## Internal conical refraction and the polarisation index of acoustic axes

### 1. Premises and conventions

The crystal is homogeneous, lossless and linearly elastic, with density $\rho$ and stiffness tensor $C_{ijkl}$. The wavelength is long enough for classical elasticity to hold, and piezoelectric fields are absent. The stiffness has the symmetries $C_{ijkl}=C_{jikl}=C_{klij}$, and the strain energy is positive for every nonzero strain. Repeated indices are summed. The Voigt pairs are $11\to1$, $22\to2$, $33\to3$, $23\to4$, $13\to5$, $12\to6$.

With the stress $\sigma_{ij}=C_{ijkl}\,\partial_l u_k$, the displacement obeys $\rho\,\ddot u_i=C_{ijkl}\,\partial_j\partial_l u_k$. A plane wave $\mathbf u=U\mathbf e\cos(\mathbf q\cdot\mathbf x-\omega t)$ with real unit polarisation $\mathbf e$ solves this equation if

$$\Gamma(\mathbf q)\,\mathbf e=\rho\omega^2\,\mathbf e,\qquad \Gamma_{ik}(\mathbf q)=C_{ijkl}\,q_jq_l. \tag{1}$$

The matrix $\Gamma$ is real, symmetric and quadratic in $\mathbf q$. The phase speed $v=\omega/|\mathbf q|$ therefore depends only on the direction $\mathbf n=\mathbf q/|\mathbf q|$, and $\rho v^2$ is an eigenvalue of $\Gamma(\mathbf n)$. As $\mathbf n$ runs over the unit sphere, the three ordered eigenvalues form three sheets. An acoustic axis is a direction in which two eigenvalues coincide.

### 2. Energy velocity

The energy flux is $P_j=-\sigma_{ij}\dot u_i$. For the plane wave, $\partial_l u_k=-Ue_kq_l\sin\Theta$ and $\dot u_i=U\omega e_i\sin\Theta$, where $\Theta=\mathbf q\cdot\mathbf x-\omega t$. Since $\sin^2\Theta$ averages to $1/2$,

$$\langle P_j\rangle=\tfrac12\,\omega U^2\,C_{ijkl}\,e_ie_kq_l .$$

The mean kinetic energy density is $\tfrac14\rho\omega^2U^2$. The mean strain energy density is $\tfrac14U^2\,\mathbf e\cdot\Gamma(\mathbf q)\mathbf e$, which equals the kinetic one by (1). The total is $\tfrac12\rho\omega^2U^2$, and the quotient of flux and density is the energy velocity

$$V_j=\frac{C_{ijkl}\,e_ie_kn_l}{\rho v}=\frac{1}{2\rho v}\,\frac{\partial}{\partial n_j}\bigl[\mathbf e\cdot\Gamma(\mathbf n)\,\mathbf e\bigr]_{\mathbf e\ \text{fixed}}. \tag{2}$$

In the last form the components of $\mathbf n$ are varied independently. The derivative produces two terms, which are equal because $C_{ijkl}=C_{klij}$; this accounts for the factor 2. Contraction with $\mathbf n$ gives

$$\mathbf n\cdot\mathbf V=\frac{\mathbf e\cdot\Gamma(\mathbf n)\mathbf e}{\rho v}=v. \tag{3}$$

The component of the energy velocity along the wave normal is thus the phase speed for each polarisation.

### 3. The Christoffel matrix near a threefold axis

Let $x_3$ be a threefold axis and let $x_1,x_2,x_3$ be right-handed. Symmetry under the rotation $R$ by $\chi=2\pi/3$ about $x_3$ means

$$\Gamma(R\mathbf q)=R\,\Gamma(\mathbf q)\,R^{T}. \tag{4}$$

A real symmetric matrix $S$ acting in the transverse plane consists of its trace and the complex number

$$A=\tfrac12(S_{11}-S_{22})+iS_{12}.$$

For $S=\mathbf e\mathbf e^T$ with $\mathbf e=(\cos\theta,\sin\theta)$, this number is $\tfrac12e^{2i\theta}$. A rotation by $\chi$ multiplies it by $e^{2i\chi}$. Such matrices span all symmetric ones, so the same rule holds for every $S$.

**On the axis.** For $\mathbf q=\hat{\mathbf x}_3$, equation (4) requires $A=e^{2i\chi}A$, hence $A=0$. It also requires $\Gamma_{13}+i\Gamma_{23}=e^{i\chi}(\Gamma_{13}+i\Gamma_{23})$, hence $\Gamma_{13}=\Gamma_{23}=0$. Therefore

$$\Gamma(\hat{\mathbf x}_3)=\operatorname{diag}(C_{44},C_{44},C_{33}). \tag{5}$$

The axis is an acoustic axis with transverse speed $v_t=\sqrt{C_{44}/\rho}$. It is assumed from here on that $C_{33}\neq C_{44}$.

**Beside the axis.** Put $\mathbf q=\hat{\mathbf x}_3+\mathbf k$ with $\mathbf k=(k_1,k_2,0)$ small, and write $k=k_1+ik_2$. Let $M(\mathbf k)$ be the part of the transverse block of $\Gamma$ that is linear in $\mathbf k$. Its trace has the form $\operatorname{Re}(ck)$ with a complex constant $c$. Invariance under $k\to e^{i\chi}k$ requires $ce^{i\chi}=c$, so the trace vanishes. Its complex number is real-linear in $\mathbf k$ and has the form $A=sk+t\bar k$. Equation (4) now demands

$$s\,e^{i\chi}k+t\,e^{-i\chi}\bar k=e^{2i\chi}(sk+t\bar k)$$

for all $k$. The first term requires $s(e^{i\chi}-1)=0$, so $s=0$. The second requires $t(e^{3i\chi}-1)=0$, which holds for every $t$ because $3\chi=2\pi$. Hence

$$A(\mathbf k)=t\,\bar k,\qquad M(\mathbf k)=\begin{pmatrix}\operatorname{Re}A&\operatorname{Im}A\\ \operatorname{Im}A&-\operatorname{Re}A\end{pmatrix}. \tag{6}$$

**The constant $t$.** From (1), the linear part is $M_{ik}=(C_{i3kj}+C_{ijk3})k_j$.

- For $\mathbf k$ along $x_1$ with unit length, $M_{11}=2C_{15}$ and $M_{12}=C_{14}+C_{56}$. Since $A=t$ here, $\operatorname{Re}t=2C_{15}$ and $\operatorname{Im}t=C_{14}+C_{56}$.
- For $\mathbf k$ along $x_2$ with unit length, $M_{11}=2C_{56}$. Since $A=-it$ here, $\operatorname{Im}t=2C_{56}$.

The two expressions for $\operatorname{Im}t$ give $C_{56}=C_{14}$, and so

$$t=2\,(C_{15}+iC_{14}). \tag{7}$$

If the crystal has a twofold axis along $x_1$ or a mirror plane normal to $x_1$, then $C_{15}=C_{1113}$ changes sign under that operation and must vanish. In that case $|t|=2|C_{14}|$.

### 4. Conical contact of the transverse sheets

Split the polarisation into its transverse part $\mathbf p$ and its longitudinal component $l$. With $T$ the transverse block, $\mathbf g$ the coupling column and $L=\Gamma_{33}$, the eigenvalue problem reads

$$T\mathbf p+\mathbf g\,l=\lambda\mathbf p,\qquad \mathbf g\cdot\mathbf p+L\,l=\lambda\,l .$$

Near the axis, the eigenvalues that start from $C_{44}$ have $\lambda-L\to C_{44}-C_{33}\neq0$. The second equation can be solved for $l$, and the first becomes

$$\Bigl[T+\frac{\mathbf g\mathbf g^{T}}{\lambda-L}\Bigr]\mathbf p=\lambda\,\mathbf p. \tag{8}$$

By (5), $\mathbf g$ vanishes on the axis, so it is of order $|\mathbf k|$ and the added term is of second order. The matrix $M$ has zero trace and determinant $-|A|^2$, so its eigenvalues are $\pm|A|=\pm|t||\mathbf k|$. Therefore

$$\lambda_\pm=C_{44}\pm|t|\,|\mathbf k|+O(|\mathbf k|^2). \tag{9}$$

Since $|\mathbf q|^2=1+|\mathbf k|^2$, the quantity $\rho v^2$ has the same expansion to first order. For $t\neq0$ the two transverse sheets touch at the point of a double cone.

### 5. The cone of energy flux

Take the wave normal on the axis. Each transverse unit vector $\mathbf e=(\cos\theta,\sin\theta,0)$ is then an allowed polarisation. Equation (2), contracted with a transverse vector $\mathbf k$, involves the part of $\mathbf e\cdot\Gamma\mathbf e$ linear in $\mathbf k$:

$$\mathbf V\cdot\mathbf k=\frac{\mathbf e\cdot M(\mathbf k)\,\mathbf e}{2\rho v_t}
=\frac{\operatorname{Re}A\cos2\theta+\operatorname{Im}A\sin2\theta}{2\rho v_t}
=\frac{\operatorname{Re}\bigl(t\,e^{-2i\theta}\,\bar k\bigr)}{2\rho v_t}.$$

The scalar product of two transverse vectors with complex forms $w$ and $k$ is $\operatorname{Re}(w\bar k)$. Comparison for all $k$ gives

$$V_1+iV_2=\frac{t}{2\rho v_t}\,e^{-2i\theta},\qquad V_3=v_t, \tag{10}$$

where the axial component follows from (3). The length of the transverse part does not depend on $\theta$. The energy flux of the linearly polarised waves therefore lies on a circular cone about the axis, with half-angle $\psi$ given by

$$\tan\psi=\frac{|t|}{2\rho v_t^2}=\frac{\sqrt{C_{14}^2+C_{15}^2}}{C_{44}},\qquad \tan\psi=\frac{|C_{14}|}{C_{44}}\ \text{ if } C_{15}=0. \tag{11}$$

The azimuth of the flux is $\arg t-2\theta$. When the polarisation turns by $\pi$, which restores the same line of vibration, the flux runs once around the cone in the opposite sense. Two perpendicular polarisations send their energy along opposite generators.

**Elliptical polarisation.** Let $\mathbf u=U(\mathbf e'\cos\Theta-\mathbf e''\sin\Theta)$ with real transverse vectors obeying $|\mathbf e'|^2+|\mathbf e''|^2=1$. The cross terms in flux and energy density contain $\sin\Theta\cos\Theta$ and average to zero. The mean energy velocity is thus the average of the velocities (10) for the directions of $\mathbf e'$ and $\mathbf e''$, with weights $|\mathbf e'|^2$ and $|\mathbf e''|^2$. An average of two points of a circle lies on the chord between them, so the flux lies on or inside the cone. For circular polarisation the weights are equal and the points are opposite, and the flux follows the axis.

**Connection with the sheets.** Let $\mathbf k$ approach zero at azimuth $\varphi$. The upper eigenvector of $M$ has polarisation angle $\theta_+=\tfrac12\arg A=\tfrac12(\arg t-\varphi)$, because $\mathbf e\cdot M\mathbf e=\operatorname{Re}(Ae^{-2i\theta})$ is largest there. Inserted in (10), this gives the flux azimuth $\varphi$. The lower eigenvector is perpendicular to the upper one and gives the azimuth $\varphi+\pi$. The limiting energy velocities of either sheet, taken over all $\varphi$, cover the same cone.

### 6. Polarisation index

The sign of $\mathbf e$ has no physical meaning, so a sheet carries a field of lines. The index of an isolated acoustic axis is the angle through which the line of one sheet turns, divided by $2\pi$, when $\mathbf k$ makes one small positive circuit around the axis.

The polarisation angle on the upper sheet is $\tfrac12\arg A$, and on the lower sheet it is larger by $\pi/2$. Both turn by half the change of $\arg A$. With $A=t\bar k$, one circuit changes $\arg A$ by $-2\pi$, and hence

$$\text{index of a threefold axis with } t\neq0:\quad \frac{1}{2\pi}\cdot\frac{-2\pi}{2}=-\frac12. \tag{12}$$

The second-order terms of (8) do not alter this value. On a sufficiently small circuit they are smaller than $|t||\mathbf k|$, so they can be switched off continuously without a zero of $A$, while the turning number can take only multiples of $1/2$.

### 7. Cubic crystals: the [111] axis

In the cubic axes the stiffness tensor is

$$C_{ijkl}=C_{12}\delta_{ij}\delta_{kl}+C_{44}(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})+K\sum_{p}\delta_{ip}\delta_{jp}\delta_{kp}\delta_{lp}, \tag{13}$$

with $K=C_{11}-C_{12}-2C_{44}$, as the component $C_{1111}=C_{12}+2C_{44}+K=C_{11}$ confirms. Choose the right-handed frame

$$\mathbf a=\frac{(1,1,-2)}{\sqrt6},\qquad \mathbf b=\frac{(-1,1,0)}{\sqrt2},\qquad \mathbf n_0=\frac{(1,1,1)}{\sqrt3}$$

as the axes $x_1,x_2,x_3$ of Section 3, and mark constants in this frame by a prime. Contraction of (13) with the frame vectors gives

$$C'_{44}=C_{44}+K\sum_p b_p^2n_{0p}^2=C_{44}+\frac K3=\frac{C_{11}-C_{12}+C_{44}}{3},$$

$$C'_{15}=K\sum_p a_p^3n_{0p}=K\,\frac{1+1-8}{6\sqrt6\,\sqrt3}=-\frac{K}{3\sqrt2},\qquad C'_{14}=K\sum_p a_p^2b_pn_{0p}=0 .$$

The Kronecker terms drop out of $C'_{15}$ and $C'_{14}$ because the frame is orthonormal. Similarly $C'_{33}=C_{12}+2C_{44}+K/3$, so that $C'_{33}-C'_{44}=C_{12}+C_{44}$, which is taken to be nonzero. Equation (7) yields $t=-\sqrt2K/3$, and (11) becomes

$$\tan\psi=\frac{|C_{11}-C_{12}-2C_{44}|}{\sqrt2\,(C_{11}-C_{12}+C_{44})}. \tag{14}$$

### 8. Cubic crystals: all axes and the index sum

Let $B=C_{12}+C_{44}$. From (13),

$$\Gamma(\mathbf q)=C_{44}|\mathbf q|^2\,\mathbb 1+K\operatorname{diag}(q_1^2,q_2^2,q_3^2)+B\,\mathbf q\mathbf q^{T}. \tag{15}$$

This section assumes $K<0$, $B>0$ and $K+B=C_{11}-C_{44}>0$.

**Location of the axes.** Suppose that the eigenvalue $C_{44}+\mu$ of $\Gamma(\mathbf n)$ is degenerate. Its eigenspace has dimension two or more and therefore contains a vector $\mathbf u\neq0$ with $\mathbf n\cdot\mathbf u=0$. By (15), $(Kn_i^2-\mu)u_i=0$ for each $i$, without summation.

*Case 1: some $u_i\neq0$ has $n_i\neq0$.* Let this be $i=1$, so that $\mu=Kn_1^2$. For each $\mathbf w$ in the eigenspace, the first component of the eigenvalue equation reduces to $Bn_1(\mathbf n\cdot\mathbf w)=0$. Hence $\mathbf n\cdot\mathbf w=0$ and $(Kn_i^2-\mu)w_i=0$. If $m$ components of $\mathbf n$ share the square $n_1^2$, such vectors form a space of dimension $m-1$. Degeneracy requires $m=3$, which gives the eight directions $\langle111\rangle$.

*Case 2: each nonzero $u_i$ has $n_i=0$.* Then $\mu=0$. Suppose that $n_3$ alone vanishes. The vector $\mathbf u$ is then along the third cube axis, and the eigenspace contains a $\mathbf w\neq0$ with $w_3=0$. For $i=1,2$ the eigenvalue equation gives $n_iw_i=-(B/K)(\mathbf n\cdot\mathbf w)$. If $\mathbf n\cdot\mathbf w=0$, then $\mathbf w=0$, a contradiction. Otherwise the sum over $i$ gives $K=-2B$, so that $K+B=-B<0$, which contradicts the premise. Hence two components of $\mathbf n$ vanish, which gives the six directions $\langle100\rangle$.

In these fourteen directions (15) does have a double eigenvalue. The remaining eigenvalue lies above it by $K+B$ for $\langle100\rangle$ and by $B$ for $\langle111\rangle$. The contacts are therefore between the two lower sheets, and the top sheet is separate everywhere.

**Index of $\langle100\rangle$.** Put $\mathbf q=(1,k_1,k_2)$ and omit the term $C_{44}|\mathbf q|^2\mathbb 1$, which does not affect the eigenvectors. In (8), $L=K+B$, $\mathbf g=B\mathbf k$, and $\lambda\to0$. To leading order the reduced matrix is

$$K\operatorname{diag}(k_1^2,k_2^2)+\Bigl(B-\frac{B^2}{K+B}\Bigr)\mathbf k\mathbf k^{T}
=K\bigl[\operatorname{diag}(k_1^2,k_2^2)+\beta\,\mathbf k\mathbf k^{T}\bigr],\quad \beta=\frac{B}{K+B}. \tag{16}$$

With $k=|k|e^{i\varphi}$ its complex number is

$$A=\tfrac12K|k|^2\bigl[(1+\beta)\cos2\varphi+i\beta\sin2\varphi\bigr].$$

Both $\beta$ and $1+\beta$ are positive, so the bracket traces an ellipse around the origin twice in the positive sense per circuit. The change of $\arg A$ is $4\pi$, and the index is $+1$.

**The sum.** Let $\mathbf e_L$ be the polarisation of the top sheet. If $\mathbf n\cdot\mathbf e_L=0$ in some direction, the top eigenvalue would be $C_{44}+Kn_i^2\le C_{44}$ for some $i$. But the top eigenvalue is at least $\mathbf n\cdot\Gamma\mathbf n=C_{44}+K\sum_in_i^4+B\ge C_{44}+K+B>C_{44}$. Hence $\mathbf n\cdot\mathbf e_L\neq0$ everywhere.

The polarisation of a lower sheet is perpendicular to $\mathbf e_L$, so it is never parallel to $\mathbf n$. Its projection on the tangent plane of the unit sphere does not vanish and defines a smooth field of tangent lines except at the fourteen axes. At these axes the degenerate polarisations are transverse, so the projection leaves the local indices unchanged. The Poincaré–Hopf theorem for line fields with isolated singular points requires the indices to add up to the Euler characteristic of the sphere, which is 2. The local results satisfy it:

$$6\,(+1)+8\left(-\tfrac12\right)=2. \tag{17}$$

### 9. Illustration: silicon along [111]

The compiled elastic constants of silicon (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give $K=$ −57.3 GPa, $B=$ 143 GPa and $K+B=$ 86.1 GPa, so the premises of Section 8 are met. The transverse stiffness along [111] is $C'_{44}=$ 60.4 GPa. Equation (14) then yields

$\tan\psi=$ 0.224, or $\psi=$ 12.6 degrees.

Since $K<0$, the constant $t=-\sqrt2K/3$ is positive, and the flux azimuth measured from $\mathbf a$ towards $\mathbf b$ is $-2\theta$. A wave polarised along $\mathbf a$ carries its energy off the axis towards $+\mathbf a$, and a wave polarised along $\mathbf b$ carries it towards $-\mathbf a$.

The plot below shows $\rho v^2$ on the two lower sheets of silicon for wave normals in the plane through [001], [111] and [110], from (15) with the elastic constants above, together with the first-order cone (9) about [111]. At [111], which lies 54.7 degrees from [001], the sheets meet at a finite angle and follow the cone nearby. At [001] they touch with a common horizontal tangent.

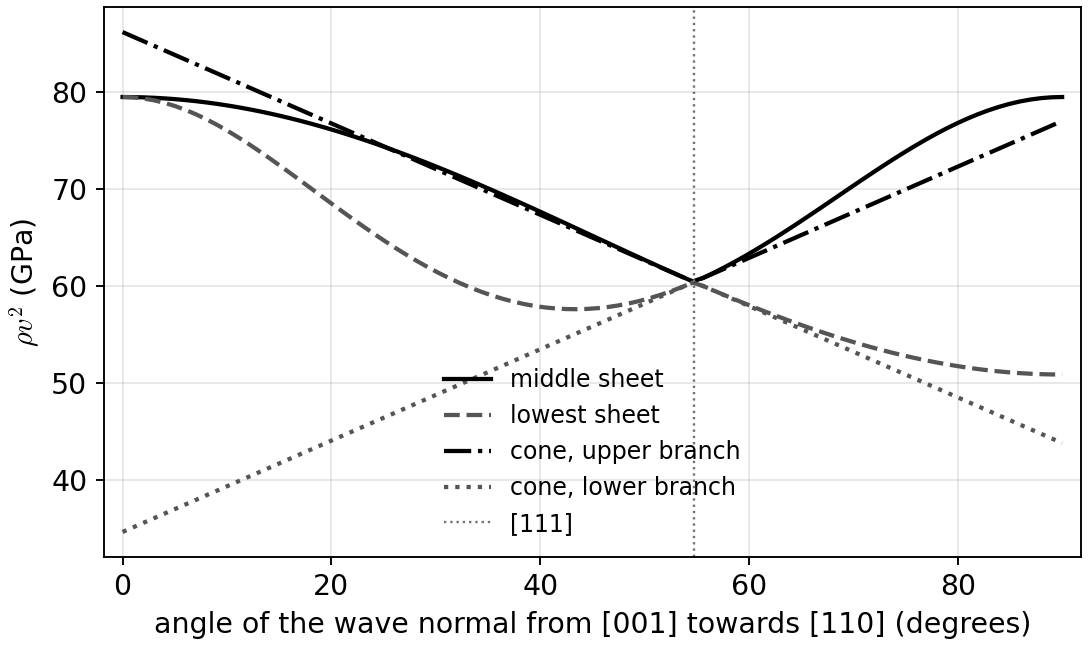

Consider a (111) silicon wafer of thickness 0.5 mm with the wave normal perpendicular to its faces. Energy that enters at one point of the front face and follows the flux direction (10) reaches the back face at a lateral distance $h\tan\psi$ from the point opposite, where $h$ is the thickness. This distance is 0.112 mm. As the linear polarisation turns by $\pi$, the point of arrival runs once around a circle of this radius.